\section*{The Bragg--Williams free energy, the classical exponents and an Arrott plot for nickel}

I work with $N$ spins $\sigma_i=\pm1$ on a periodic lattice in which every site has $z$ nearest neighbours. The energy of a configuration is
\begin{equation}\label{eq:energy}
E=-J\sum_{\langle ij\rangle}\sigma_i\sigma_j-h\sum_i\sigma_i ,
\end{equation}
where the first sum counts each of the $Nz/2$ bonds once. The coupling $J>0$ is independent of temperature, and the field $h$ has the dimension of energy. I write $k$ for Boltzmann's constant and take $T>0$. The free energy $f$, the entropy $s$ and the heat capacity $c$ are given per site. The sign $\simeq$ means that the ratio of the two sides tends to one in the limit under discussion.

\subsection*{Problem 1. The free energy}

Find the upper bound on the free energy per site that follows from treating the spins as independent, each with mean value $m$. Find the condition that $m$ obeys where this bound is least.

\paragraph{Solution.}
For a normalised probability distribution $P$ over the configurations I define
\begin{equation}\label{eq:functional}
F[P]=\sum PE+kT\sum P\ln P .
\end{equation}
Let $Z$ be the partition function and $P_0=e^{-E/kT}/Z$ the Boltzmann distribution. Substituting $E=-kT\ln(ZP_0)$ gives
\begin{equation}
F[P]=-kT\ln Z+kT\sum P\ln\frac{P}{P_0}.
\end{equation}
By the inequality $\ln y\ge1-1/y$, the last sum is at least $\sum(P-P_0)=0$. Every trial distribution therefore gives an upper bound on the free energy $-kT\ln Z$.

I choose $P=\prod_i(1+m\sigma_i)/2$ with $-1<m<1$. Then $\langle\sigma_i\rangle=m$, and independence gives $\langle\sigma_i\sigma_j\rangle=m^2$ on every bond. With $z/2$ bonds per site, the mean energy per site is $-zJm^2/2-hm$. The entropy of independent spins is additive, and each spin is up with probability $(1+m)/2$ and down with probability $(1-m)/2$. Dividing \eqref{eq:functional} by $N$, I obtain the Bragg--Williams free energy
\begin{equation}\label{eq:bw}
f=-\frac{zJ}{2}m^2-hm+kT\left[\frac{1+m}{2}\ln\frac{1+m}{2}+\frac{1-m}{2}\ln\frac{1-m}{2}\right].
\end{equation}
The square bracket is $-s/k$. The mean-field approximation, which is a premise of everything below, takes the minimum of \eqref{eq:bw} over $m$ as the equilibrium free energy.

The derivative of the bracket is $\frac12\ln[(1+m)/(1-m)]=\operatorname{artanh}m$, so
\begin{equation}\label{eq:slope}
\frac{\partial f}{\partial m}=-zJm-h+kT\operatorname{artanh}m .
\end{equation}
This tends to $\pm\infty$ as $m\to\pm1$. The minimum thus lies inside the interval, at a point where \eqref{eq:slope} vanishes:
\begin{equation}
m=\tanh\frac{zJm+h}{kT}.
\end{equation}

\subsection*{Problem 2. The transition and the equation of state near it}

Decide which stationary point is the equilibrium state, locate the transition, and reduce the equation of state to its leading form near the critical point.

\paragraph{Solution.}
I introduce a temperature $T_c$, a reduced temperature $t$ and a reduced field $\eta$ by
\begin{equation}
kT_c=zJ,\qquad t=\frac{T-T_c}{T_c},\qquad \eta=\frac{h}{kT_c}.
\end{equation}
Equation \eqref{eq:slope} becomes $\partial f/\partial m=kT_c\,[g(m)-\eta]$, and the equation of state is
\begin{equation}\label{eq:eos}
\eta=g(m)=(1+t)\operatorname{artanh}m-m
=tm+(1+t)\sum_{n=1}^{\infty}\frac{m^{2n+1}}{2n+1}.
\end{equation}
Since $1+t>0$, the odd function $g$ is strictly convex on $0<m<1$. It starts from $g(0)=0$ with slope $t$ and diverges as $m\to1$.

For $h>0$ the identity $f(m)-f(-m)=-2hm$ lets me restrict the search to $m\ge0$. A convex function that starts at zero and diverges crosses the level $\eta>0$ once. The free energy falls before that crossing and rises after it, so the positive root of \eqref{eq:eos} is the global minimum. The case $h<0$ follows by reversing the sign of $m$.

For $h=0$ and $t\ge0$, $g$ is positive for all $m>0$, and the minimum is at $m=0$. For $h=0$ and $t<0$, $g$ is first negative and then crosses zero once, at a point that I call $m_0$. Now $m=0$ is a local maximum, and there are two equal minima at $\pm m_0$. The limit $h\to0^+$ selects $+m_0$, the spontaneous magnetisation. The transition is therefore at $T_c$. It is continuous: at $t=0$ the function $g$ has no positive zero, so the equilibrium root tends to zero when $t$ and $\eta$ both do.

To order the terms near this point I put $m=\lambda\tilde m$, $t=\lambda^2\tilde t$ and $\eta=\lambda^3\tilde\eta$. Dividing \eqref{eq:eos} by $\lambda^3$ gives
\begin{equation}
\tilde\eta=\tilde t\tilde m+\frac{\tilde m^3}{3}
+\lambda^2\left(\frac{\tilde t\tilde m^3}{3}+\frac{\tilde m^5}{5}\right)+O(\lambda^4).
\end{equation}
I call $\lambda\to0$ at fixed $\tilde m$ and $\tilde t$ the scaling limit. In this limit the equation of state is
\begin{equation}\label{eq:cubic}
\frac{h}{kT_c}=tm+\frac{m^3}{3}.
\end{equation}
Integrating $\partial f/\partial m$ from $m=0$, where $f=-kT\ln2$, gives the corresponding Landau form of the free energy,
\begin{equation}
f=-kT\ln2+kT_c\left(\frac{tm^2}{2}+\frac{m^4}{12}-\eta m\right)+O(\lambda^6).
\end{equation}

\subsection*{Problem 3. Exponents and amplitude ratios}

Let $\chi=\partial m/\partial\eta$ at fixed $t$ and $\eta\to0^+$, with $\chi_+$ its value above $T_c$ and $\chi_-$ its value below. Define exponents and amplitudes near the critical point by
\begin{equation}
m_0\simeq B|t|^{\beta},\qquad
\chi_\pm\simeq\Gamma_\pm|t|^{-\gamma_\pm},\qquad
\eta\simeq Dm^{\delta}\quad(t=0).
\end{equation}
Find them, with the first corrections to $m_0^2$ and to $\chi_+/\chi_-$. Find two combinations of amplitudes that do not depend on the coefficients of the cubic equation of state.

\paragraph{Solution.}
At $\eta=0$ and $t<0$, I solve \eqref{eq:eos} for the temperature:
\begin{equation}
1+t=\frac{m_0}{\operatorname{artanh}m_0}=1-\frac{m_0^2}{3}-\frac{4m_0^4}{45}+O(m_0^6).
\end{equation}
The right side is an analytic function of $m_0^2$ with nonzero slope at the origin. Its inverse is then a convergent power series, which I may differentiate term by term:
\begin{equation}\label{eq:m0}
m_0^2=3|t|-\frac{12}{5}t^2+O(|t|^3).
\end{equation}
Hence $m_0\simeq(3|t|)^{1/2}$, so that $\beta=1/2$ and $B=\sqrt3$.

Differentiating \eqref{eq:eos} at fixed temperature gives the inverse susceptibility,
\begin{equation}\label{eq:chi}
\frac1\chi=g'(m)=\frac{t+m^2}{1-m^2}.
\end{equation}
Above $T_c$ I set $m=0$, and below $T_c$ I insert \eqref{eq:m0}:
\begin{equation}
\frac1{\chi_+}=t,\qquad
\frac1{\chi_-}=2|t|+\frac{18}{5}t^2+O(|t|^3).
\end{equation}
The two exponents are equal, $\gamma_+=\gamma_-=\gamma=1$, and the amplitudes are $\Gamma_+=1$ and $\Gamma_-=1/2$. At equal distances above and below the transition,
\begin{equation}\label{eq:ratio}
\frac{\chi_+}{\chi_-}=2+\frac{18}{5}|t|+O(t^2).
\end{equation}
On the critical isotherm \eqref{eq:eos} gives $\eta\simeq m^3/3$, so $\delta=3$ and $D=1/3$. These values satisfy Widom's relation $\gamma=\beta(\delta-1)$.

For the last part I take a general cubic equation of state,
\begin{equation}\label{eq:general}
\eta=c_1tm+c_3m^3,\qquad c_1>0,\quad c_3>0 .
\end{equation}
Its spontaneous magnetisation obeys $m_0^2=c_1|t|/c_3$. Its inverse susceptibility $c_1t+3c_3m^2$ equals $c_1t$ above the transition and $2c_1|t|$ below it. The exponents are unchanged, and the amplitudes are $B^2=c_1/c_3$, $\Gamma_+=1/c_1$, $\Gamma_-=1/(2c_1)$ and $D=c_3$. Both coefficients cancel from
\begin{equation}\label{eq:amplitudes}
\frac{\Gamma_+}{\Gamma_-}=2,\qquad \Gamma_+DB^{\delta-1}=1 .
\end{equation}

\subsection*{Problem 4. The heat capacity}

Find the zero-field heat capacity on both sides of $T_c$, and combine its jump with the amplitudes of Problem 3.

\paragraph{Solution.}
Because $f$ is stationary in $m$, the temperature dependence of $m$ drops out of the first derivative of the equilibrium free energy. The thermodynamic entropy is thus the function $s(m)$ in \eqref{eq:bw}, evaluated at the equilibrium value of $m$. Above $T_c$ it is the constant $k\ln2$, and $c=0$. Since $m_0\to0$ at $T_c$, the entropy is continuous and there is no latent heat.

Below $T_c$ I use $ds/dm=-k\operatorname{artanh}m$ together with the zero-field condition $kT\operatorname{artanh}m_0=zJm_0$:
\begin{equation}\label{eq:heat}
c=T\frac{ds}{dm}\frac{dm_0}{dT}=-zJm_0\frac{dm_0}{dT}
=-\frac{zJ}{2T_c}\frac{dm_0^2}{dt}.
\end{equation}
With $zJ=kT_c$ and $|t|=-t$, the series \eqref{eq:m0} gives
\begin{equation}
c=k\left[\frac32-\frac{12}{5}|t|+O(t^2)\right].
\end{equation}
The jump, which I define as the limit from below minus the limit from above, is
\begin{equation}\label{eq:jump}
\Delta c=\frac32k .
\end{equation}
In the convention $c\sim|t|^{-\alpha}$ I assign $\alpha=0$ to a finite jump. The exponents then satisfy Rushbrooke's relation $\alpha+2\beta+\gamma=2$. With $\Gamma_+=1$ and $B^2=3$, the jump gives a third combination of amplitudes,
\begin{equation}\label{eq:third}
\frac{\Delta c}{k}\,\frac{\Gamma_+}{B^2}=\frac12 .
\end{equation}

\subsection*{Problem 5. General spin}

Keep the energy \eqref{eq:energy}, but let $\sigma_i=S_i^z/S$ take the $2S+1$ equally spaced values from $-1$ to $1$. Find $T_c$, the cubic equation of state and the heat-capacity jump. Determine whether the exponents and the amplitude combinations change.

\paragraph{Solution.}
I again use independent spins with mean $m$, so the mean energy keeps its form. At fixed $m$ the best trial distribution is the one of largest entropy. A Lagrange multiplier $x$ for the constraint gives the single-site probabilities $e^{x\sigma-\phi(x)}$, where a geometric sum yields
\begin{equation}
\phi(x)=\ln\sum_\sigma e^{x\sigma}=\ln\frac{\sinh r_+x}{\sinh r_-x},
\qquad r_+=\frac{2S+1}{2S},\quad r_-=\frac1{2S}.
\end{equation}
The mean is the Brillouin function
\begin{equation}\label{eq:brillouin}
m=\phi'(x)=r_+\coth r_+x-r_-\coth r_-x .
\end{equation}
Its derivative $\phi''$ is the variance of $\sigma$ and is positive, so the inverse $x(m)$ exists on $-1<m<1$. The entropy is $s=k(\phi-xm)$, from which $ds/dm=-kx$. The stationarity condition becomes
\begin{equation}\label{eq:eosS}
h=-zJm+kT\,x(m).
\end{equation}

To reuse the argument of Problem 2 I need $x(m)$ to be convex for $m>0$. Two derivatives of \eqref{eq:brillouin} give
\begin{equation}
\phi'''(x)=\frac{2}{x^3}\left[G(r_+x)-G(r_-x)\right],
\qquad G(y)=\frac{y^3\cosh y}{\sinh^3y}.
\end{equation}
The function $G$ decreases for $y>0$, because
\begin{equation}
y\sinh y\cosh y\,\frac{G'}{G}=\frac32\sinh2y-y(\cosh2y+2)
=-\sum_{n=2}^{\infty}\frac{(n-1)(2y)^{2n+1}}{(2n+1)!}.
\end{equation}
As $r_+>r_-$, the Brillouin function is strictly concave for $x>0$. Its inverse is strictly convex and diverges as $m\to1$. The transition is therefore continuous for every $S$, and it occurs where the right side of \eqref{eq:eosS} has zero slope at $m=0$.

From $\coth y=1/y+y/3-y^3/45+\dots$ I find $m=ax-bx^3+O(x^5)$, with
\begin{equation}
a=\frac{r_+^2-r_-^2}{3}=\frac{S+1}{3S},\qquad
b=\frac{r_+^4-r_-^4}{45}=\frac{(S+1)\left[S^2+(S+1)^2\right]}{90S^3}.
\end{equation}
Inverting the series gives
\begin{equation}
x=\frac{m+wm^3}{a}+O(m^5),\qquad
w=\frac{b}{a^3}=\frac{3\left[S^2+(S+1)^2\right]}{10(S+1)^2}.
\end{equation}
The linear term of \eqref{eq:eosS} vanishes at $kT_c=azJ$. I define $t$ and $\eta=h/kT_c$ with this $T_c$, and the scaling limit of \eqref{eq:eosS} is
\begin{equation}\label{eq:cubicS}
\eta=\frac{tm+wm^3}{a}.
\end{equation}
For $S=1/2$ the coefficients are $a=1$ and $w=1/3$, which recovers \eqref{eq:cubic}. Equation \eqref{eq:cubicS} has the form \eqref{eq:general} with $c_1=1/a$ and $c_3=w/a$. Thus $\beta=1/2$, $\gamma=1$, $\delta=3$ and both relations \eqref{eq:amplitudes} hold for every $S$, with $B^2=1/w$ and $\Gamma_+=a$.

Equation \eqref{eq:heat} also carries over, since $ds/dm=-kx$ and $kTx=zJm_0$ in zero field. Inserting $zJ=kT_c/a$ and $m_0^2\simeq|t|/w$, I obtain
\begin{equation}\label{eq:jumpS}
\Delta c=\frac{k}{2aw}=\frac{5k\,S(S+1)}{S^2+(S+1)^2}
=\frac{5k}{2}\left(1-\frac{1}{2S^2+2S+1}\right).
\end{equation}
The last form shows that the jump increases with $S$. It is $3k/2$ for $S=1/2$, in agreement with \eqref{eq:jump}, it is $2k$ for $S=1$, and it tends to $5k/2$ as $S\to\infty$. The product of $\Delta c/k=1/(2aw)$ and $\Gamma_+/B^2=aw$ is $1/2$, so \eqref{eq:third} holds for every $S$ as well.

\subsection*{Problem 6. The Arrott plot}

Give each site a magnetic moment $\mu\sigma_i$ and a mass $m_a$. Find the isotherms in the plane of $M^2$ against $H/M$, and express the heat-capacity jump through their slope and intercepts. For $S=1/2$, bound the departure of the isotherms from straight lines.

\paragraph{Solution.}
I use SI units and let $M$ be the magnetisation per unit mass. The field $H$ is the one acting on the moments, so $h=\mu\mu_0H$, and the model contains no dipolar interaction. With
\begin{equation}\label{eq:scales}
M_0=\frac{\mu}{m_a},\qquad \mu_0H_0=\frac{kT_c}{\mu},
\end{equation}
the reduced variables are $m=M/M_0$ and $\eta=H/H_0$. As abscissa I take $X=\mu_0H/M$. Dividing \eqref{eq:cubicS} by $m$ gives $X=A(t+wm^2)$, or
\begin{equation}\label{eq:arrott}
M^2=K(X-At),\qquad A=\frac{\mu_0H_0}{aM_0},\qquad K=\frac{M_0^2}{wA}.
\end{equation}
In the scaling limit the isotherms are parallel straight lines of slope $K$, displaced along $X$ in proportion to $T-T_c$. Equilibrium states occupy the quadrant $X\ge0$, $M^2\ge0$, and intercepts outside it are extrapolations.

For $T>T_c$ a line meets the $X$ axis at $At$, which is the inverse of the zero-field susceptibility $dM/d(\mu_0H)$. The line for $T=T_c$ passes through the origin and reads $M^3=K\mu_0H$, which expresses $\delta=3$. For $T<T_c$ a line meets the $M^2$ axis at the squared spontaneous magnetisation $M_s^2=KA|t|=M_0^2|t|/w$. There the inverse susceptibility is
\begin{equation}
\frac{d(\mu_0H)}{dM}=At+\frac{3M_s^2}{K}=2|t|A ,
\end{equation}
which is twice the magnitude of the extrapolated intercept on the $X$ axis.

Equations \eqref{eq:scales} and \eqref{eq:arrott} give $KA^2=kT_c/(awm_a)$. Comparing with \eqref{eq:jumpS}, I find the jump per unit mass,
\begin{equation}\label{eq:plotjump}
\frac{\Delta c}{m_a}=\frac{KA^2}{2T_c}.
\end{equation}
The slope, the rate $A/T_c$ at which the intercept moves with temperature, and $T_c$ thus determine the jump without separate knowledge of $S$ or $\mu$.

For $S=1/2$ the full equation of state \eqref{eq:eos} gives the isotherm
\begin{equation}\label{eq:fullplot}
\frac XA=t+(1+t)\sum_{n=1}^{\infty}\frac{m^{2n}}{2n+1}=t+\frac{m^2}{3}+\rho ,
\end{equation}
which defines the remainder $\rho$. It consists of $tm^2/3$ and the terms with $n\ge2$. In those terms I replace each denominator by $5$ and sum the geometric series, which gives
\begin{equation}\label{eq:bound}
\frac{|\rho|}{m^2/3}\le|t|+\frac{3(1+t)m^2}{5(1-m^2)}.
\end{equation}
The remainder is therefore small compared with the term $m^2/3$ when $|t|\ll1$ and $m^2\ll1$.

\subsection*{Problem 7. Nickel near 627 K}

For face-centred cubic nickel use the compiled values $T_c=627.5$ K (Pajda 2001) and a spin moment of $0.57\,\mu_B$ per atom (Ekholm 2018), with the atomic mass $m_a=58.69$ amu. Model the solid by \eqref{eq:energy} with $z=12$ and an assumed spin $S=0.5$. Assume that $\mu$ equals the compiled moment at all temperatures, and fix $J$ so that the mean-field transition lies at the compiled $T_c$. Construct the Arrott plot at 622 K, 627 K, $T_c$ and 633 K, and find $M$ at $\mu_0H=1$ T on each isotherm. Find the spontaneous magnetisation and the susceptibility at 627 K, and the heat-capacity jump.

\paragraph{Solution.}
The numbers below rest on these assumptions and are results of the model. The coupling is $J=kT_c/z=4.51$ meV. The scales \eqref{eq:scales} are
\begin{equation}
M_0=54.2\ \mathrm{A\,m^2\,kg^{-1}},\qquad
\mu_0H_0=1639\ \mathrm{T}.
\end{equation}
With $a=1$ and $w=1/3$, the constants of the lines \eqref{eq:arrott} are
\begin{equation}
A=30.2\ \mathrm{T\,kg\,A^{-1}\,m^{-2}},\qquad
K=292\ \mathrm{(A\,m^2\,kg^{-1})^3\,T^{-1}}.
\end{equation}

The table lists the intercept $At$ on the $X$ axis, in $\mathrm{T\,kg\,A^{-1}\,m^{-2}}$, and the intercept $-KAt$ on the $M^2$ axis, in $\mathrm{(A\,m^2\,kg^{-1})^2}$. Its last two columns give the magnetisation at 1 T in $\mathrm{A\,m^2\,kg^{-1}}$. I compute $M_{\rm line}$ from the positive root of \eqref{eq:cubic} and $M_{\rm full}$ from the positive root of \eqref{eq:eos}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$T$ (K) & $10^3\,t$ & $At$ & $-KAt$ & $M_{\rm line}$ & $M_{\rm full}$\\
\hline
622 & $-8.76$ & $-0.265$ & $77.4$ & $10.28$ & $10.23$\\
627 & $-0.797$ & $-0.0241$ & $7.03$ & $6.99$ & $6.97$\\
627.5 & $0$ & $0$ & $0$ & $6.64$ & $6.62$\\
633 & $8.76$ & $0.265$ & $-77.4$ & $3.31$ & $3.30$\\
\hline
\end{tabular}
\end{center}

The two magnetisations differ by less than one per cent in every row. At the point of the full isotherm in the first row, the left side of \eqref{eq:bound} is 1.3 per cent and the right side is 3.1 per cent.

How does the transition show itself in the isotherms? I plot the parallel lines \eqref{eq:arrott} for $S=1/2$ at the four temperatures of the table, with points for $M_{\rm full}$ at $\mu_0H=1$ T, which lie close to them. The line for $T_c=627.5$ K passes through the origin, the two colder lines meet the $M^2$ axis at $M_s^2>0$, and the line for 633 K reaches $M^2=0$ at $X=At$, below which it is only an extrapolation.

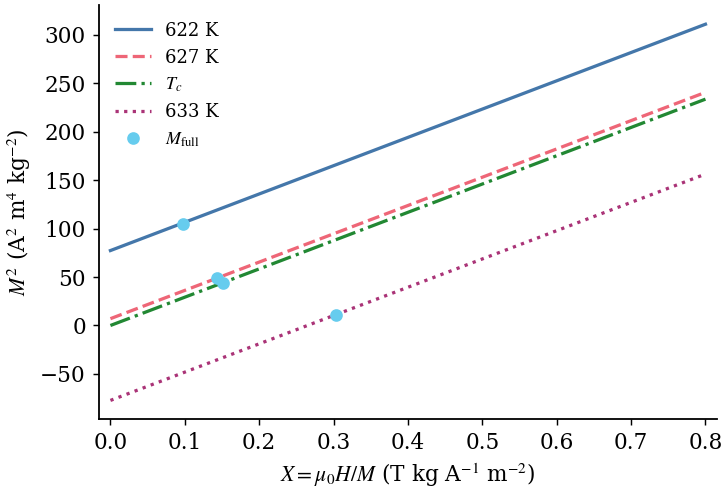

The isotherm at 627 K lies 0.5 K below the transition and meets the positive $M^2$ axis. Its intercept gives
\begin{equation}
M_s=M_0(3|t|)^{1/2}=2.65\ \mathrm{A\,m^2\,kg^{-1}},
\end{equation}
which is 4.89 per cent of $M_0$. The zero-field susceptibility on this line is $1/(2|t|A)=20.8\ \mathrm{A\,m^2\,kg^{-1}\,T^{-1}}$. At the same distance above the transition, at 628 K, it is $1/(At)=41.5$ in the same unit. Using instead the zero-field root of \eqref{eq:eos} in \eqref{eq:chi}, I find $\chi_+/\chi_-=2.0029$, whose excess over $\Gamma_+/\Gamma_-$ agrees with the correction $18|t|/5$ in \eqref{eq:ratio} to within one per cent.

Equation \eqref{eq:plotjump} gives a heat-capacity jump of 213 $\mathrm{J\,kg^{-1}\,K^{-1}}$. This equals $3k/2$ per atom, or 12.47 $\mathrm{J\,mol^{-1}\,K^{-1}}$.

To see what depends on the assumed spin, I repeat the calculation with an assumed $S=1$ at the same $\mu$ and $T_c$. Then $a=2/3$ and $w=3/8$. Since $A\propto1/a$ and $K\propto a/w$, the constant $A$ is multiplied by $3/2$ and the slope by $16/27$. The slope becomes 173 $\mathrm{(A\,m^2\,kg^{-1})^3\,T^{-1}}$ and the jump becomes 16.63 $\mathrm{J\,mol^{-1}\,K^{-1}}$. By Problem 5, the exponents and the three amplitude combinations stay the same.

\subsection*{Problem 8. Reading the Curie temperature from the plot}

In the $S=1/2$ model of nickel, take two points on each full isotherm, at $\mu_0H_1=0.5$ T and $\mu_0H_2=2$ T, and draw the straight line through them. Find the temperature $T^*$ at which this line passes through the origin, and compare its slope with $K$.

\paragraph{Solution.}
I write $q=m^2$, so that \eqref{eq:fullplot} is a power series in $q$, and I call the values at the two points $q_1$ and $q_2$. The chord of the function $q^n$ through these points takes, at $q=0$, the value
\begin{equation}
\frac{q_2q_1^n-q_1q_2^n}{q_2-q_1}=-q_1q_2\,\frac{q_2^{n-1}-q_1^{n-1}}{q_2-q_1}.
\end{equation}
This is zero for $n=1$, equal to $-q_1q_2$ for $n=2$, and negative for all higher $n$. The coefficients of these powers in \eqref{eq:fullplot} are positive, so the chord meets the $X$ axis to the left of $At$. It therefore passes through the origin at a positive reduced temperature $t^*$, and $T^*>T_c$.

For weak fields at a fixed ratio $H_2/H_1$, the term with $n=2$ gives $t^*\simeq q_1q_2/5$. This is of second order in $q$, so to leading order I may take $q_i\simeq(3\eta_i)^{2/3}$ from the critical isotherm, with $\eta_i=H_i/H_0$. Then
\begin{equation}\label{eq:shift}
T^*-T_c\simeq\frac{T_c}{5}\,(9\eta_1\eta_2)^{2/3}=0.028\ \mathrm{K}.
\end{equation}

I can also find $T^*$ without the expansion. A line through the origin has the same ratio $M^2/X$ at both points, and this ratio is proportional to $m^3/\eta$. Hence $m_2=\kappa m_1$ with $\kappa=(H_2/H_1)^{1/3}$. Solving \eqref{eq:eos} for the temperature at each point gives
\begin{equation}
1+t^*=\frac{\eta_1+m_1}{\operatorname{artanh}m_1}
=\frac{\eta_2+\kappa m_1}{\operatorname{artanh}\kappa m_1}.
\end{equation}
The second equality has the root $m_1=0.0965$. The first then gives $T^*-T_c=0.028$ K, which differs from \eqref{eq:shift} by 0.28 per cent.

The slope of the chord is
\begin{equation}
K^*=\frac{(M_0m_1)^3}{\mu_0H_1}=286\ \mathrm{(A\,m^2\,kg^{-1})^3\,T^{-1}},
\end{equation}
which is 2.0 per cent below $K$. An Arrott plot of the model drawn from these two fields thus places the transition at 627.53 K, against the input value of 627.5 K. With $K^*$ in place of $K$ in \eqref{eq:plotjump}, and with $A$ and $T_c$ unchanged, it gives a heat-capacity jump of $1.47\,k$ per atom, against the Bragg--Williams value $3k/2$.